# The price of a near-degenerate partner

A double-well particle on a grid has a lowest doublet with splitting $\delta$. Four vectors are filtered together with a Chebyshev polynomial, followed by Rayleigh–Ritz. Level 2 is shifted to vary $\delta$; all else stays fixed.

Let $s$ be the sine of the angle between the lowest eigenvector and the filtered subspace, and $\rho_2$ the residual norm of the second Ritz vector. The first Ritz vector then has an error sine of at most about

$$s\sqrt{1+(\rho_2/\delta)^2}.$$

The blue contours show this leading-order estimate, which keeps only the partner's term and two unwanted levels, with $k$ treated as continuous. Dashed lines mark where $s$ alone reaches the same values.

1. How many sweeps does a decade of $s$ cost?
2. How many does a decade of the Ritz bound cost along the bottom edge? Explain the ratio.
3. On the dotted line, how many extra sweeps does the partner cost for a target of $10^{-2}$, and for $10^{-4}$?
4. Black points mark the first whole sweep from which the Ritz sine stays below $1.1\,s$. What clearance from the orange line guarantees this within the estimate?

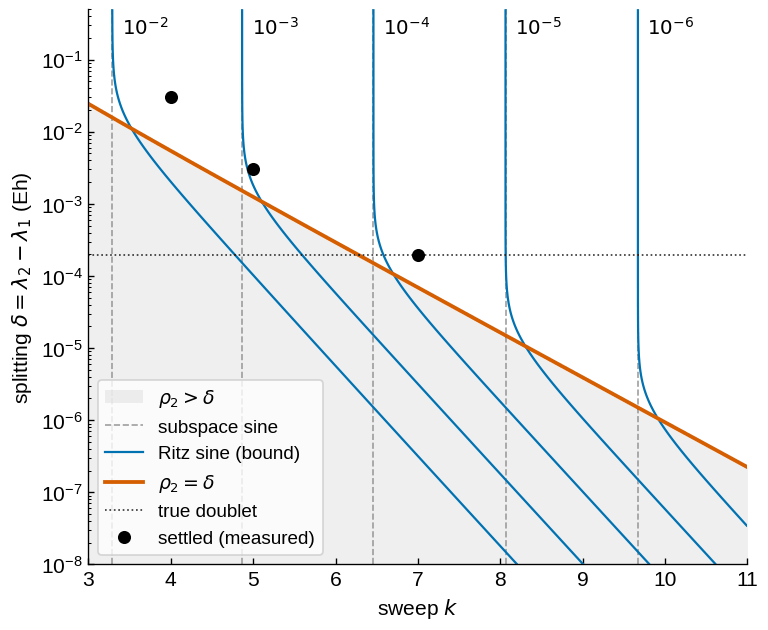

## Solution

**1.** The outer dashed lines lie at 3.3 and 9.7, four decades apart: $6.4/4=1.6$ sweeps per decade.

**2.** The blue curves leave the bottom edge between 8.2 and 10.6, three decades apart: $2.4/3=0.8$. Deep in the grey region the bound becomes $s\rho_2/\delta$. The orange line shows that $\rho_2$ also loses a decade in about 1.6 sweeps, so the product falls twice as fast. The late Ritz vector catches up at the squared rate.

**3.** For $10^{-2}$, blue meets the dotted line near 4.8, against 3.3 for dashed: 1.5 extra sweeps. For $10^{-4}$ the gap is only about 0.1. The tighter target has nearly absorbed the delay.

**4.** $\sqrt{1+(\rho_2/\delta)^2}<1.1$ requires $\delta>2.2\,\rho_2$, about a third of a decade above orange. All three points clear it. Follow the dotted line back one sweep from its point to see why settling had not come sooner.